# The best forward-difference step for an exponential current

## Premises

**Student:** Newton's method needs the derivative of a current with respect to a bias, and I want to get that Jacobian entry from a difference quotient. The derivative is the limit of the quotient as the step goes to zero. Why shouldn't I take the smallest step the machine can represent?

**Lecturer:** Because that limit is a statement about the function, and your quotient is formed from rounded values of it. To find out what the rounding does, we need three premises.

1. The current is
$$F(V)=I_0\,e^{V/V_T},$$
with constants $I_0>0$ and $V_T>0$. Here $V_T=k_BT/q$ is the thermal voltage, with Boltzmann's constant $k_B$, temperature $T$ and elementary charge $q$. All other unknowns are held fixed, so the Jacobian entry is $J=F'(V)=F(V)/V_T$.

2. The machine returns $\hat F=F\,(1+\delta)$. The relative error $\delta$ may change from one argument to the next. What we know about it is $|\delta|\le\varepsilon$, where $0<\varepsilon<1$ and $\varepsilon$ does not depend on the step.

3. The step $h$ is positive, both $V$ and $V+h$ are machine numbers, and the quotient is formed from the two returned values without further rounding.

**Student:** The third premise is not how a floating-point machine works, and the second gives me no value for $\varepsilon$.

**Lecturer:** We will remove the third and derive a value for the second once we have the main result. For now, define the forward difference, the scaled step and the relative error of the entry:
$$D=\frac{\hat F(V+h)-\hat F(V)}{h},\qquad x=\frac{h}{V_T},\qquad \eta=\frac{D}{J}-1 .\tag{1}$$
We want the step that makes the largest possible $|\eta|$ as small as it can be.

## The error of the quotient

**Student:** Each current is good to a relative error $\varepsilon$. Why isn't the quotient good to $\varepsilon$ too?

**Lecturer:** Call the errors at the two points $\delta_0$ and $\delta_1$. Premise 1 gives $F(V+h)=F(V)\,e^{x}$ and $hJ=x\,F(V)$. Divide the numerator of $D$ by $hJ$, and $F(V)$ cancels:
$$\frac{D}{J}=\frac{e^{x}(1+\delta_1)-(1+\delta_0)}{x}.$$
Subtract 1 and collect the terms that contain a $\delta$:
$$\eta=\tau(x)+\frac{e^{x}\delta_1-\delta_0}{x},\qquad \tau(x)=\frac{e^{x}-1-x}{x}.\tag{2}$$
The first term is the truncation error, which would be there without any rounding. The second is the rounding error, and it has $x$ in the denominator. The true difference of the currents, $(e^x-1)F$, shrinks with the step, while the uncertainty of each current stays at $\varepsilon F$ or more.

**Student:** The two terms could have opposite signs. What is the sign of $\tau$?

**Lecturer:** Taylor's theorem with the integral remainder gives $e^x=1+x+x^2\int_0^1(1-t)\,e^{xt}\,dt$. Therefore
$$\tau(x)=x\int_0^1(1-t)\,e^{xt}\,dt ,\tag{3}$$
which is positive for $x>0$. Now apply the triangle inequality to (2), with $|\delta_0|\le\varepsilon$ and $|\delta_1|\le\varepsilon$:
$$|\eta|\le E(x)=\tau(x)+\rho(x),\qquad \rho(x)=\varepsilon\,\frac{e^{x}+1}{x}.\tag{4}$$
As $x\to0$, $\rho$ grows without limit. That is the objection to your smallest step.

**Student:** That looks too pessimistic. The two arguments are close together, so their errors might be equal and cancel.

**Lecturer:** If $\delta_0=\delta_1=\delta$, then (2) becomes $\eta=\tau+\delta\,(1+\tau)$, and the amplification by $1/x$ does disappear. But premise 2 makes no such promise. It also admits $\delta_1=+\varepsilon$ and $\delta_0=-\varepsilon$, and since $\tau$ is positive, that pair gives $\eta=E(x)$. So $E$ is the smallest bound that follows from the premises. By the optimal step I mean the step that minimises $E$. A particular evaluation at that step may have a smaller error than the bound.

## Minimising the bound

**Student:** Then I have to minimise a mixture of exponentials and powers of $x$. Where does a square root come from?

**Lecturer:** From the two leading terms, which we separate while keeping the rest. Take Taylor's theorem one order further in $\tau$, and use $(e^x-1)/x=\int_0^1e^{xt}\,dt$ in $\rho$:
$$\tau=\frac{x}{2}+\frac{x^2}{2}\int_0^1(1-t)^2e^{xt}\,dt,\qquad \rho=\frac{2\varepsilon}{x}+\varepsilon\int_0^1e^{xt}\,dt .$$
Add the two and write
$$E(x)=E_0(x)+R(x),\qquad E_0(x)=\frac{x}{2}+\frac{2\varepsilon}{x},\tag{5}$$
where $R$ is the sum of the two integral terms. Both integrands are positive for $0<t<1$, and there $e^{xt}<e^x$. With $\int_0^1(1-t)^2dt=1/3$ we obtain
$$0<R(x)<\left(\frac{x^2}{6}+\varepsilon\right)e^{x}.\tag{6}$$
To minimise $E_0$, complete the square:
$$E_0(x)=2\sqrt{\varepsilon}+\frac{\left(x-2\sqrt{\varepsilon}\right)^2}{2x}.$$
The last term is non-negative and vanishes at $x_0=2\sqrt\varepsilon$. Going back to volts,
$$\boxed{\,h_0=2V_T\sqrt{\varepsilon},\qquad E_0(x_0)=2\sqrt{\varepsilon}\,}\tag{7}$$
At this step the truncation part $x/2$ and the rounding part $2\varepsilon/x$ are equal, and each is $\sqrt\varepsilon$.

**Student:** You have minimised $E_0$, but the bound is $E$. Some quite different step might do much better on $E$.

**Lecturer:** Inequality (6) rules that out. Because $R$ is positive, every step has $E(x)>E_0(x)\ge2\sqrt\varepsilon$. At $x_0$ we have $x_0^2/6+\varepsilon=2\varepsilon/3+\varepsilon=5\varepsilon/3$. Writing $E_{\min}$ for the least value of $E$, we get
$$2\sqrt\varepsilon<E_{\min}\le E(x_0)<2\sqrt\varepsilon+\frac53\,\varepsilon\,e^{2\sqrt\varepsilon}.\tag{8}$$
No step improves on $h_0$ by as much as the last term.

**Student:** Then it is false that the error is at most $2\sqrt\varepsilon$. Your own lower bound says that the worst case is larger.

**Lecturer:** As a strict inequality it is false, and the guaranteed bound is the right-hand side of (8). Divide the excess by $2\sqrt\varepsilon$: the worst case at $h_0$ exceeds $2\sqrt\varepsilon$ by a fraction smaller than $\tfrac56\sqrt\varepsilon\,e^{2\sqrt\varepsilon}$, which tends to zero with $\varepsilon$. That is the meaning of "at most about $2\sqrt\varepsilon$".

**Student:** This controls the height of the minimum. It doesn't yet tell me where the minimum is, or whether there are several.

**Lecturer:** For that, put (2) and (4) over one denominator,
$$E(x)=\frac{(1+\varepsilon)\,e^{x}-(1-\varepsilon)}{x}-1,$$
and differentiate:
$$x^2E'(x)=(1+\varepsilon)(x-1)\,e^x+(1-\varepsilon)=(1+\varepsilon)\,g(x)-2\varepsilon,$$
$$g(x)=1-(1-x)\,e^x=\int_0^x t\,e^t\,dt .$$
The integral shows that $g$ increases strictly for $x>0$, with $g(0)=0$ and $g(1)=1$. Since $0<2\varepsilon/(1+\varepsilon)<1$, the derivative $E'$ changes sign once, from negative to positive. So there is a single minimum, at the point $x_*$ between 0 and 1 where
$$g(x_*)=\frac{2\varepsilon}{1+\varepsilon}.$$
Inside the integral $1<e^t<e^x$, so $x^2/2<g(x)<x^2e^x/2$. The left inequality gives $x_*^2<4\varepsilon/(1+\varepsilon)$, hence $x_*<x_0$. The right one, followed by $x_*<2\sqrt\varepsilon$, gives
$$x_*>\frac{2\sqrt\varepsilon\;e^{-x_*/2}}{\sqrt{1+\varepsilon}}>x_0\,\frac{e^{-\sqrt\varepsilon}}{\sqrt{1+\varepsilon}} .$$
Finally use $e^w\ge1+w$ twice, first as $1/\sqrt{1+\varepsilon}\ge e^{-\varepsilon/2}$ and then on the combined exponent. With $h_*=V_Tx_*$,
$$1-\sqrt\varepsilon-\frac{\varepsilon}{2}<\frac{h_*}{h_0}<1 .\tag{9}$$
The true minimiser lies below $h_0$ by a fraction smaller than $\sqrt\varepsilon+\varepsilon/2$.

## The cost of another step

**Student:** Suppose I misjudge $\varepsilon$ and miss the step. How much do I lose?

**Lecturer:** Put $h=\lambda h_0$, so that $x=2\lambda\sqrt\varepsilon$, and substitute in (5):
$$E_0=\sqrt\varepsilon\left(\lambda+\frac1\lambda\right).\tag{10}$$
Relative to its minimum, $E_0$ grows by the factor $(\lambda+1/\lambda)/2$, which is the same for a step too large and a step too small by the same ratio. A factor of 2 in the step costs a factor of 5/4, and a factor of 10 costs 5.05. A wrong estimate $\varepsilon'$ enters through a square root, $\lambda=\sqrt{\varepsilon'/\varepsilon}$.

**Student:** I still distrust a step that doesn't contain $V$. Shouldn't the perturbation be proportional to the variable, say $h=\sqrt\varepsilon\,|V|$?

**Lecturer:** Shift the origin of the voltage by a constant $V_s$. Then $F=I_0e^{V_s/V_T}e^{(V-V_s)/V_T}$, which has the same form with a different prefactor, and the prefactor cancelled in (2). For a given $\varepsilon$, the best step therefore cannot depend on where the voltage is zero. The scale that matters is $F'/F''=V_T$. Your rule has $\lambda=|V|/(2V_T)$, so (10) becomes
$$E_0=\sqrt\varepsilon\left(\frac{|V|}{2V_T}+\frac{2V_T}{|V|}\right).$$
It reaches the minimum at $|V|=2V_T$, and it grows without limit as the bias approaches zero.

## Rounding in the exponential and in the quotient

**Student:** Now for the two promises. Isn't $\varepsilon$ just the rounding unit of the machine?

**Lecturer:** It has to cover the whole evaluation of $F$. Take this model of the arithmetic: each elementary operation has a relative error of magnitude at most $u$, the exponential routine has an assumed relative error of at most $2u$, and nothing overflows or underflows. The stored values of $I_0$ and $V_T$ define $F$. Let every argument satisfy $|V|\le V_{\max}$, and put $a=V/V_T$ and $a_{\max}=V_{\max}/V_T$.

The division returns $a(1+\alpha_1)$, the exponential contributes a factor $1+\alpha_2$, and the multiplication by $I_0$ contributes $1+\alpha_3$. Here $|\alpha_1|\le u$, $|\alpha_2|\le2u$ and $|\alpha_3|\le u$. Thus
$$1+\delta=e^{a\alpha_1}(1+\alpha_2)(1+\alpha_3).$$
Set $y=(a_{\max}+3)\,u$ and require $y<1/2$. From above, the product is at most $e^{y}$, and $e^y\le1/(1-y)$. From below, it is at least $(1-a_{\max}u)(1-2u)(1-u)$, which is at least $1-y$. Premise 2 therefore holds with
$$\varepsilon=\frac{y}{1-y},\qquad y=(a_{\max}+3)\,u .\tag{11}$$
The exponential turns the absolute error of its argument into a relative error of the current, and that is the origin of $a_{\max}$.

**Student:** So the bias does enter after all.

**Lecturer:** The bias range enters through $\varepsilon$, and so it enters the step under the square root. For that value of $\varepsilon$, (7), (8) and (9) stand as derived.

**Student:** And premise 3? The sum $V+h_0$ gets rounded, and so do the subtraction and the division.

**Lecturer:** Let $V_1$ be the rounded sum, and define the step as the difference $h=V_1-V$. Both arguments are then machine numbers. With $V+h_0$ and $V_1$ inside the bias range, the rounding moves the step by at most $uV_{\max}$. Since (11) gives $\varepsilon>a_{\max}u$,
$$|\lambda-1|\le\frac{uV_{\max}}{2V_T\sqrt\varepsilon}<\frac{\sqrt\varepsilon}{2}.$$
By (10) this raises $E_0$ by $\sqrt\varepsilon\,(\lambda-1)^2/\lambda$, a quantity of order $\varepsilon^{3/2}$.

Then divide by the computed difference $V_1-V$. Three operations remain: two subtractions and one division. Together they multiply $D$ by a factor $1+\theta$ that lies between $(1-u)^2/(1+u)$ and $(1+u)^2/(1-u)$. The upper end is the farther from 1, so
$$|\theta|\le\frac{3u+u^2}{1-u}\le4u .$$
The last inequality needs $u\le1/5$, which follows from $y<1/2$. The computed entry has the relative error $\tilde\eta=(1+\eta)(1+\theta)-1=\eta+\theta(1+\eta)$, and hence
$$|\tilde\eta|\le E+4u\,(1+E).\tag{12}$$
These last roundings act on the quotient as a whole. Because $\varepsilon>3u$, they add a term of order $\varepsilon$ to an optimal bound of order $\sqrt\varepsilon$.

## What Newton's method inherits

**Student:** An error of order $\sqrt\varepsilon$ means that I lose half the digits of the entry. Doesn't that destroy quadratic convergence?

**Lecturer:** Work it out for the scalar equation $F(V)=I_*$, with $I_*>0$ and solution $V_*$. Take the update
$$V_{\text{new}}=V-\frac{\hat F(V)-I_*}{D},$$
with $D$ as in (1), and treat the arithmetic of the update itself as unrounded. Put $z=(V-V_*)/V_T$. Then $I_*=F(V)\,e^{-z}$ and $D=(1+\eta)F(V)/V_T$, so
$$z_{\text{new}}=z-\frac{1+\delta_0-e^{-z}}{1+\eta}=\frac{\eta z+\left(e^{-z}-1+z\right)-\delta_0}{1+\eta}.$$
Taylor's theorem bounds the bracket by $z^2e^{|z|}/2$. For $E<1$,
$$|z_{\text{new}}|\le\frac{E\,|z|+\tfrac12z^2e^{|z|}+\varepsilon}{1-E}.$$

**Student:** There it is. The term $E|z|$ is linear.

**Lecturer:** Compare it with the other two. Write $E=2\kappa\sqrt\varepsilon$, which defines $\kappa$. From $(|z|-\sqrt\varepsilon)^2\ge0$ we have $2\sqrt\varepsilon\,|z|\le z^2+\varepsilon$, and therefore
$$|z_{\text{new}}|\le\frac{\left(\kappa+\tfrac12e^{|z|}\right)z^2+(\kappa+1)\,\varepsilon}{1-E}.$$
With the unrounded derivative $J$ in place of $D$ you would have $\eta=0$ and the same bound with $\kappa=0$ and $E=0$: a quadratic term plus a floor set by the rounding of the residual. At the step $h_0$, (8) shows that $\kappa$ tends to 1 as $\varepsilon\to0$. The bound then keeps that form, with larger constants. For another step, (10) gives $\kappa>(\lambda+1/\lambda)/2$, and both constants grow with the mismatch.

## A subthreshold MOSFET

**Student:** My device is a MOSFET below threshold, and its exponent contains a slope factor. Do I have to start again?

**Lecturer:** No, because the derivation used $V_T$ simply as a positive constant. Take a model transistor at fixed drain and body bias, with drain current
$$I_D=I_0\exp\!\left(\frac{V_{GS}}{nV_T}\right),$$
where $V_{GS}$ is the gate–source voltage and $n$ is a constant slope factor. Replace $V_T$ by $nV_T$ throughout. The Jacobian entry is the transconductance $g_m$, and
$$g_m=\frac{I_D}{nV_T},\qquad a_{\max}=\frac{V_{\max}}{nV_T},\qquad x=\frac{h}{nV_T},\qquad h_0=2nV_T\sqrt\varepsilon .$$

Let $n$ = 1.3 and $T$ = 300 K. Then $V_T$ = 25.9 mV and $nV_T$ = 33.6 mV. With an assumed prefactor $I_0$ = 10⁻¹² A and a gate bias $V_{GS}$ = 0.3 V, the model gives $I_D$ = 7.53 × 10⁻⁹ A and $g_m$ = 2.24 × 10⁻⁷ A/V.

For the arithmetic, assume a binary significand of $p$ = 53 bits with rounding to nearest, so that $u=2^{-p}$ = 1.11 × 10⁻¹⁶. Let the gate voltage be confined to a range with $V_{\max}$ = 0.35 V. Then $a_{\max}$ = 10.4, and (11) gives $\varepsilon$ = 1.49 × 10⁻¹⁵. By (7), the step is $h_0$ = 2.59 × 10⁻⁹ V, and the leading error bound is $2\sqrt\varepsilon$ = 7.72 × 10⁻⁸.

**Student:** I want to see that step beat its competitors on the full bound, with no expansion.

**Lecturer:** Here are (3) and (4), evaluated at five steps.

| Step $h$ (V) | Truncation $\tau$ | Rounding $\rho$ | Bound $E$ |
|---|---|---|---|
| 10⁻¹³ | 1.49 × 10⁻¹² | 0.00100 | 0.00100 |
| 10⁻¹¹ | 1.49 × 10⁻¹⁰ | 1.00 × 10⁻⁵ | 1.00 × 10⁻⁵ |
| $h_0$ = 2.59 × 10⁻⁹ | 3.86 × 10⁻⁸ | 3.86 × 10⁻⁸ | 7.72 × 10⁻⁸ |
| 10⁻⁶ | 1.49 × 10⁻⁵ | 1.00 × 10⁻¹⁰ | 1.49 × 10⁻⁵ |
| 10⁻³ | 0.0150 | 1.02 × 10⁻¹³ | 0.0150 |

In the first two rows the rounding term is the larger, in the last two the truncation term is, and the middle row has the smallest bound. The smallest step in the table, the one closest to your first proposal, has a bound 1.30 × 10⁴ times that of $h_0$.

The step $h$ runs continuously over the range of the table in the plot, which shows $\tau$, $\rho$ and their sum $E$ on logarithmic axes, with $nV_T$ = 33.6 mV and $\varepsilon$ = 1.49 × 10⁻¹⁵ held fixed. For small steps the bound follows the rounding term, which falls as $1/h$, and for large steps it follows the truncation term, which rises nearly in proportion to $h$. The two cross close to $h_0$, where $E$ has its single minimum of about 7.72 × 10⁻⁸.

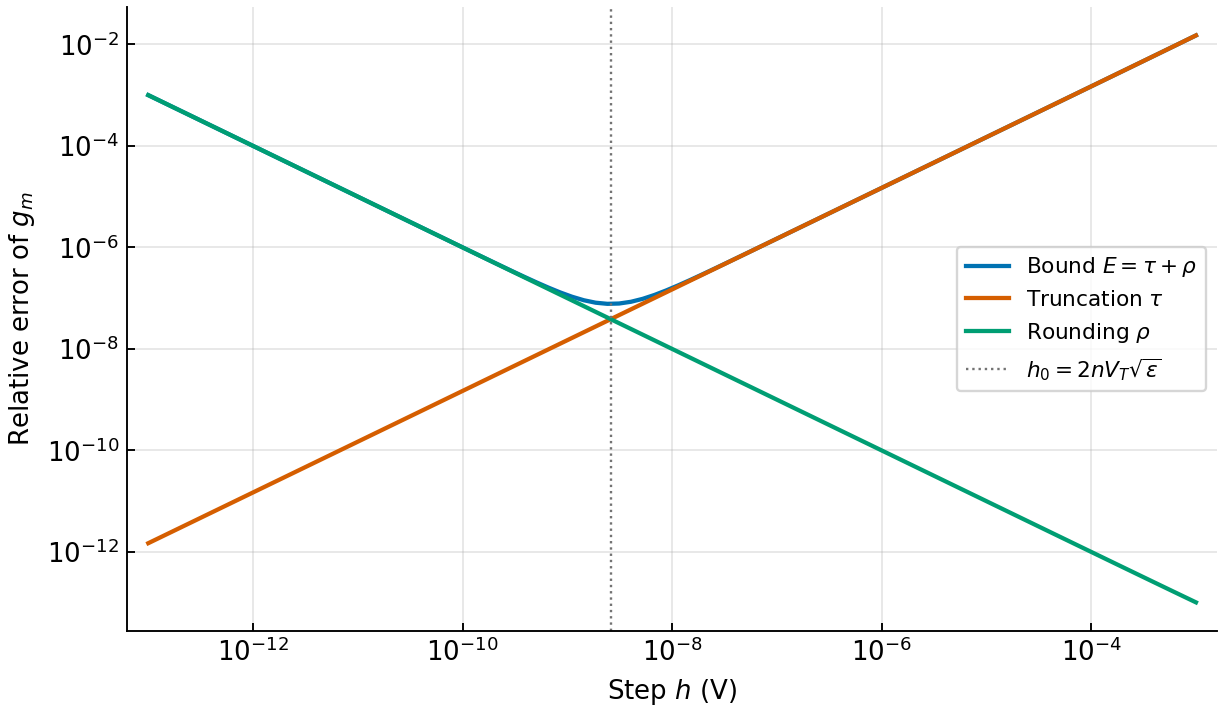

**Student:** And how much do the corrections you derived change the middle row?

**Lecturer:** By (9), the true minimiser differs from $h_0$ by a fraction smaller than 3.86 × 10⁻⁸. By (8), the bound at $h_0$ exceeds $2\sqrt\varepsilon$ by at most 2.48 × 10⁻¹⁵. By (12), the roundings in the quotient add at most 4.44 × 10⁻¹⁶. Leaving the slope factor out of the step, at the same $\varepsilon$, would mean $\lambda=1/n$ and would multiply $E_0$ by 1.03.

For this model transistor, then, a gate-voltage step of 2.59 × 10⁻⁹ V gives the transconductance of 2.24 × 10⁻⁷ A/V with a worst-case relative error of 7.72 × 10⁻⁸, which is an absolute error of 1.73 × 10⁻¹⁴ A/V.